# Conjugate-gradient iteration count for a twelfth-order Poisson solve

## Problem

I want the electrostatic potential $\phi$ of a model water molecule at the centre of a grounded cube. It obeys $-\nabla^2\phi=\rho/\varepsilon_0$, with $\phi=0$ on the faces and a fixed charge density $\rho$. The data are:

- The cube has side $L$ = 12 Å and $n$ = 80 intervals per side. The spacing is $h=L/n$ = 0.150 Å, and there are $N=(n-1)^3$ = 4.93 × 10⁵ interior unknowns.
- The Laplacian is the central stencil of order $2p$, with $p=6$. The second-order stencil, $p=1$, serves for comparison.
- Where the stencil reaches past a face, I continue the potential as an odd function about that face.
- The molecule enters through one assumed parameter: the electrostatic energy of its charge on the grid is at most $U_{\max}$ = 1000 eV.
- The error in that energy must not exceed $\delta U$ = 1.0 × 10⁻⁷ eV.
- The solver is the conjugate-gradient (CG) method without preconditioning, started from $\phi=0$. I treat its arithmetic as free of rounding.

I have five things to find.

(a) The extreme eigenvalues and the condition number for both stencils.

(b) A number of iterations that guarantees the energy tolerance.

(c) The operation count, and its growth when the side of the box is doubled at fixed spacing.

(d) The iteration count when $-\nabla^2$ is replaced by $-\nabla^2+\kappa^2$, with an assumed screening wave number $\kappa$ = 1 Å⁻¹.

(e) The iteration count for the unscreened twelfth-order problem when the values beyond the faces are set to zero.

The equations are in SI form, and I quote lengths in ångströms and energies in electronvolts. I derive the spectrum for $d$ dimensions and put $d=3$ for the numbers.

## Solution

### (a) Spectrum and condition number

I start in one dimension. Let $D$ be the $(n-1)\times(n-1)$ matrix of the negative second difference,

$$(Dv)_i=2v_i-v_{i-1}-v_{i+1},\qquad v_0=v_n=0 .$$

On a wave of phase advance $\theta$ per grid step, this difference acts as multiplication by

$$t(\theta)=2-2\cos\theta=4\sin^2(\theta/2).$$

The vectors $v_i=\sin(i\theta_l)$ with $\theta_l=\pi l/n$ and $l=1,\dots,n-1$ vanish at both ends. They are therefore the $n-1$ eigenvectors of $D$, with eigenvalues $t(\theta_l)$.

The continuum operator $-h^2\,d^2/dx^2$ multiplies the same wave by $\theta^2$. To build a higher-order stencil I express $\theta^2$ through $t$, using the power series of the squared arcsine, valid for $0\le t\le4$:

$$\theta^2=4\arcsin^2\frac{\sqrt t}{2}=\sum_{j=1}^{\infty}a_jt^j,\qquad a_j=\frac{2}{j^2\binom{2j}{j}} .$$

Keeping $p$ terms defines a matrix and its eigenvalue function,

$$P_p=\sum_{j=1}^{p}a_jD^j,\qquad \sigma_p(\theta)=\sum_{j=1}^{p}a_j\left[4\sin^2\frac{\theta}{2}\right]^j .$$

The first omitted term is of order $\theta^{2p+2}$, so $\sigma_p$ reproduces $\theta^2$ with a relative error of order $\theta^{2p}$. For $p=6$ this is the twelfth-order stencil. Expanding the powers of the second difference gives its weight at an offset of $\nu$ grid steps,

$$c_\nu=(-1)^\nu\sum_{j=\max(1,|\nu|)}^{p}a_j\binom{2j}{j+\nu},\qquad |\nu|\le p .$$

The second difference of a sequence that is odd about both ends is again odd about both ends. Hence $P_p$ is the stencil $c_\nu$ combined with the odd continuation that the problem prescribes.

Every $a_j$ is positive, so $\sigma_p$ increases on $0\le\theta\le\pi$. Its largest value is

$$S_p=\sigma_p(\pi)=\sum_{j=1}^{p}4^ja_j .$$

For $p=6$ the central weight is $c_0$ = 2.9828. The other weights and the terms of $S_6$ are:

| $j$ | weight $c_j$ | term $4^ja_j$ |
|---|---|---|
| 1 | −1.714 | 4 |
| 2 | 0.2679 | 1.333 |
| 3 | −0.05291 | 0.7111 |
| 4 | 0.008929 | 0.4571 |
| 5 | −0.001039 | 0.3251 |
| 6 | 6.013 × 10⁻⁵ | 0.2463 |

Thus $S_1=4$ and $S_6$ = 7.0729. The full series sums to $\pi^2$ at $t=4$, so $S_p<\pi^2$ for every finite order.

In $d$ dimensions the discrete negative Laplacian $A$ is the sum of one copy of $P_p/h^2$ acting along each axis. Its eigenvectors are products of sines, and its eigenvalues are

$$\lambda_{l_1\dots l_d}=\frac{1}{h^2}\sum_{\mu=1}^{d}\sigma_p\!\left(\frac{\pi l_\mu}{n}\right).$$

They are all positive, so the symmetric matrix $A$ is positive definite. The smallest has every $l_\mu=1$ and the largest has every $l_\mu=n-1$:

$$\lambda_{\min}=\frac{d}{h^2}\,\sigma_p\!\left(\frac{\pi}{n}\right),\qquad \lambda_{\max}=\frac{d}{h^2}\,\sigma_p\!\left(\pi-\frac{\pi}{n}\right).$$

The factor $d/h^2$ cancels in the condition number,

$$k=\frac{\lambda_{\max}}{\lambda_{\min}}=\frac{\sigma_p(\pi-\pi/n)}{\sigma_p(\pi/n)}\simeq\frac{S_p\,n^2}{\pi^2}\qquad(n\to\infty),$$

which is therefore the same in every dimension. For $p=1$ the ratio has the closed form

$$k=\frac{4\cos^2(\pi/2n)}{4\sin^2(\pi/2n)}=\cot^2\frac{\pi}{2n}\simeq\frac{4n^2}{\pi^2}.$$

On my grid these formulas give:

| Quantity | second order | twelfth order |
|---|---|---|
| $\lambda_{\min}$ (Å⁻²) | 0.20559 | 0.20562 |
| $\lambda_{\max}$ (Å⁻²) | 533.1 | 942.4 |
| $k$ | 2593 | 4583 |
| $S_pn^2/\pi^2$ | 2594 | 4586 |

Both lowest eigenvalues agree with the continuum value $3\pi^2/L^2$ = 0.20562 Å⁻² to better than one part in a thousand. The wider stencil raises the top eigenvalue by a factor of 1.768 and the condition number by a factor of 1.767.

### (b) From the energy tolerance to an iteration count

The linear system is $A\phi=b$, with $b=\rho/\varepsilon_0$ in V Å⁻². I call its solution $\phi_*$, the error of a trial potential $e=\phi_*-\phi$, and the energy norm $\|e\|_A=(e^{\mathsf T}Ae)^{1/2}$. I evaluate the electrostatic energy with the functional

$$U[\phi]=h^3\left(\rho^{\mathsf T}\phi-\frac{\varepsilon_0}{2}\,\phi^{\mathsf T}A\phi\right).$$

Both terms have the unit of charge times potential. At the solution it takes the value $U_*=\tfrac12h^3\rho^{\mathsf T}\phi_*$. Substituting $\rho=\varepsilon_0A\phi_*$ and completing the square gives

$$U_*-U[\phi]=\frac{\varepsilon_0h^3}{2}\,\|e\|_A^2 .$$

The start $\phi_0=0$ has $U[\phi_0]=0$, so $U_*=\tfrac12\varepsilon_0h^3\|e_0\|_A^2$. After $m$ iterations, then,

$$U_*-U[\phi_m]=U_*\,\frac{\|e_m\|_A^2}{\|e_0\|_A^2}.$$

Since $U_*\le U_{\max}$, it is sufficient to reduce the energy norm of the error by the factor $\eta=\sqrt{\delta U/U_{\max}}$ = 1.0 × 10⁻⁵.

With residual $g$, search direction $u$ and $g_0=u_0=b$, one CG iteration is

$$\alpha_m=\frac{g_m^{\mathsf T}g_m}{u_m^{\mathsf T}Au_m},\qquad \phi_{m+1}=\phi_m+\alpha_mu_m,\qquad g_{m+1}=g_m-\alpha_mAu_m,$$

$$u_{m+1}=g_{m+1}+\frac{g_{m+1}^{\mathsf T}g_{m+1}}{g_m^{\mathsf T}g_m}\,u_m .$$

I use the minimum property of CG for a symmetric positive definite matrix: $\phi_m$ minimises $\|e\|_A$ over the space spanned by $b,Ab,\dots,A^{m-1}b$. Because $b=Ae_0$, the errors available in that space are $Q(A)e_0$, where $Q$ is a polynomial of degree at most $m$ with $Q(0)=1$. Expanding $e_0$ in eigenvectors of $A$ shows that, for any such polynomial,

$$\frac{\|e_m\|_A}{\|e_0\|_A}\le\max_{\lambda_{\min}\le\lambda\le\lambda_{\max}}|Q(\lambda)| .$$

I choose a shifted Chebyshev polynomial $T_m$, normalised to one at $\lambda=0$:

$$Q(\lambda)=\frac{1}{T_m(z)}\,T_m\!\left(\frac{\lambda_{\max}+\lambda_{\min}-2\lambda}{\lambda_{\max}-\lambda_{\min}}\right),\qquad z=\frac{k+1}{k-1}.$$

Over the spectrum the argument of the second factor lies between $-1$ and $1$, where $|T_m|\le1$. The maximum of $|Q|$ is therefore $1/T_m(z)$. To evaluate it I introduce

$$q=\frac{\sqrt k-1}{\sqrt k+1},\qquad \frac12\left(q+\frac1q\right)=z .$$

The identity $T_m(\cosh y)=\cosh my$ with $y=\ln(1/q)$ gives $T_m(z)=\tfrac12(q^m+q^{-m})$. Consequently

$$\frac{\|e_m\|_A}{\|e_0\|_A}\le\frac{2}{q^m+q^{-m}}\le2\left(\frac{\sqrt k-1}{\sqrt k+1}\right)^m .$$

The right-hand side is at most $\eta$ once the number of iterations reaches

$$m=\left\lceil\frac{\ln(2/\eta)}{\ln(1/q)}\right\rceil,\qquad \ln\frac1q=2\,\operatorname{artanh}\frac{1}{\sqrt k}. \tag{1}$$

This count does not decrease as $k$ grows, so an upper bound on $k$ also yields a sufficient count. For large $n$ I use $\ln(1/q)\simeq2/\sqrt k$ and the asymptotic condition number from (a):

$$m\simeq\frac{\sqrt k}{2}\ln\frac2\eta\simeq\frac{\sqrt{S_p}}{2}\,\frac n\pi\,\ln\frac2\eta . \tag{2}$$

For the second-order stencil this is $m\simeq(n/\pi)\ln(2/\eta)$. The twelfth-order stencil multiplies it by $\sqrt{S_6}/2$ = 1.330. Because $S_p<\pi^2$, this factor stays below $\pi/2$ at any order.

With $\ln(2/\eta)$ = 12.21 I obtain:

| Quantity | second order | twelfth order |
|---|---|---|
| $q$ | 0.96148 | 0.97089 |
| $m$ from (1) | 311 | 414 |
| $m$ from (2), not rounded to an integer | 310.8 | 413.3 |

As a check I put the twelfth-order count back into the energy bound. It gives $4q^{2m}U_{\max}$ = 9.50 × 10⁻⁸ eV, which is below $\delta U$.

The count is an upper bound on the iterations needed by any charge density with $U_*\le U_{\max}$. A particular density can need fewer: if $b$ is an eigenvector with eigenvalue $\lambda$, then $\alpha_0=1/\lambda$ and the first iterate is already the solution.

### (c) Operation count and scaling

I count each multiplication and each addition on a vector element as one operation, and I treat points beyond the faces like interior points. The stencil has $2dp+1$ points, so applying $A$ takes $4dp+1$ operations per unknown. Each iteration also needs two new inner products and three vector updates, at two operations per unknown each. The work for $m$ iterations is

$$W=(4dp+11)\,N\,m .$$

In three dimensions the prefactor is 23 for $p=1$ and 83 for $p=6$. The totals are 3.53 × 10⁹ and 1.69 × 10¹⁰ operations. On the same grid, the twelfth-order budget is thus 4.80 times the second-order one. This is the product of a factor 3.61 in work per iteration and a factor 1.33 in iterations.

At fixed $p$ and $\eta$, equation (2) makes $m$ proportional to $n$, and $n=N^{1/d}+1$. Therefore

$$W=O\!\left(N^{1+1/d}\right),$$

which is $O(N^{4/3})$ in three dimensions.

Doubling the side to 24 Å at fixed $h$ and $\eta$ gives $n$ = 160 and $N$ = 4.02 × 10⁶. For the twelfth-order stencil I then find $k$ = 1.83 × 10⁴, $m$ = 827 and $W$ = 2.76 × 10¹¹ operations. The work grows by a factor of 16.3 while the number of unknowns grows by a factor of 8.15. The ratio of the logarithms of these two factors is 1.33, within one per cent of $4/3$.

### (d) Screening

The screened matrix $A+\kappa^2$ has the same eigenvectors as $A$, with every eigenvalue raised by $\kappa^2$. Its energy $U_*$ is a sum of non-negative terms, each inversely proportional to an eigenvalue. Screening therefore cannot raise $U_*$, and the same $\eta$ remains sufficient.

Using $\lambda_{\min}>0$ and $\lambda_{\max}<dS_p/h^2$, I bound the new condition number:

$$k_\kappa=\frac{\lambda_{\max}+\kappa^2}{\lambda_{\min}+\kappa^2}<1+\frac{d\,S_p}{(\kappa h)^2}. \tag{3}$$

The right-hand side does not contain $n$, and $k_\kappa$ tends to it as the box grows at fixed $h$. For the second-order stencil this cap is $1+4d/(\kappa h)^2$.

Here $\kappa h$ = 0.15, a pure number. Inserting $k_\kappa$ or its cap into (1) gives:

| Case | condition number | $m$ |
|---|---|---|
| second order, original box | 443 | 129 |
| second order, cap (3) | 534 | 141 |
| twelfth order, original box | 782 | 171 |
| twelfth order, doubled box | 898 | 183 |
| twelfth order, cap (3) | 944 | 188 |

At this $h$, $\kappa$ and $\eta$, no box needs more than 188 twelfth-order iterations. With $m$ bounded independently of the box, the work at fixed spacing is $O(N)$.

The iteration count $m$ from (1) is plotted against $n$ for a box that grows at fixed $h$ = 0.150 Å and $\eta$ = 1.0 × 10⁻⁵. Without screening it rises in proportion to $n$, with the twelfth-order count a factor of about 1.33 above the second-order one. With $\kappa$ = 1 Å⁻¹ the curves bend away from these lines and level off at the caps set by (3), 188 iterations at twelfth order and 141 at second order.

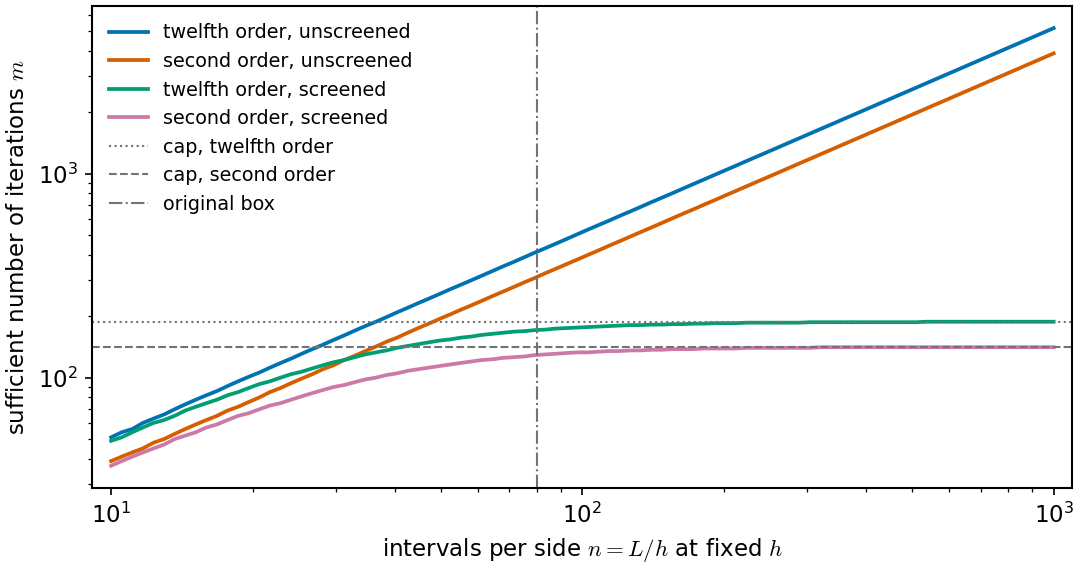

Refining the grid in a fixed box is a different limit. There $\lambda_{\min}+\kappa^2$ tends to the constant $d\pi^2/L^2+\kappa^2$, while $\lambda_{\max}$ grows as $h^{-2}$. The count (1) is then again proportional to $n$, and the work bound is again $O(N^{1+1/d})$.

### (e) Zero values beyond the faces

Let $B$ be the one-dimensional matrix with entries $B_{ij}=c_{i-j}$, which results when all values on and beyond the ends are zero. I extend a vector $v$ by zeros to the infinite grid and call its Fourier series $\hat v(\theta)$. Parseval's theorem gives

$$v^{\mathsf T}Bv=\frac{1}{2\pi}\int_{-\pi}^{\pi}\sigma_p(\theta)\,|\hat v(\theta)|^2\,d\theta .$$

For $p=1$ the matrix $B$ is $D$. Since $\sigma_1(\theta)\le\sigma_p(\theta)\le S_p$, it follows that

$$4\sin^2\frac{\pi}{2n}\;v^{\mathsf T}v\le v^{\mathsf T}Dv\le v^{\mathsf T}Bv\le S_p\,v^{\mathsf T}v .$$

The eigenvalues of $B$ thus lie between $4\sin^2(\pi/2n)$ and $S_p$. Summing over the axes multiplies both limits by $d/h^2$, so

$$k\le\frac{S_p}{4\sin^2(\pi/2n)} .$$

For $p=6$ on the original grid this bound is 4587, against $k$ = 4583 with odd continuation. Equation (1) turns it into 414 iterations, the same count as in (b).

### Answer

For the model molecule, with its assumed energy ceiling of 1000 eV, the twelfth-order matrix has condition number 4583, against 2593 at second order. Unpreconditioned CG, started from zero and free of rounding, brings the energy within 1.0 × 10⁻⁷ eV of its converged value on the grid in at most **414 iterations**, against 311 at second order. The twelfth-order solve takes at most 1.69 × 10¹⁰ operations, and this budget scales as $N^{4/3}$. Screening with $\kappa$ = 1 Å⁻¹ lowers the count to 171 in the given box and caps it at 188 for any box with the same spacing and the same $\eta$.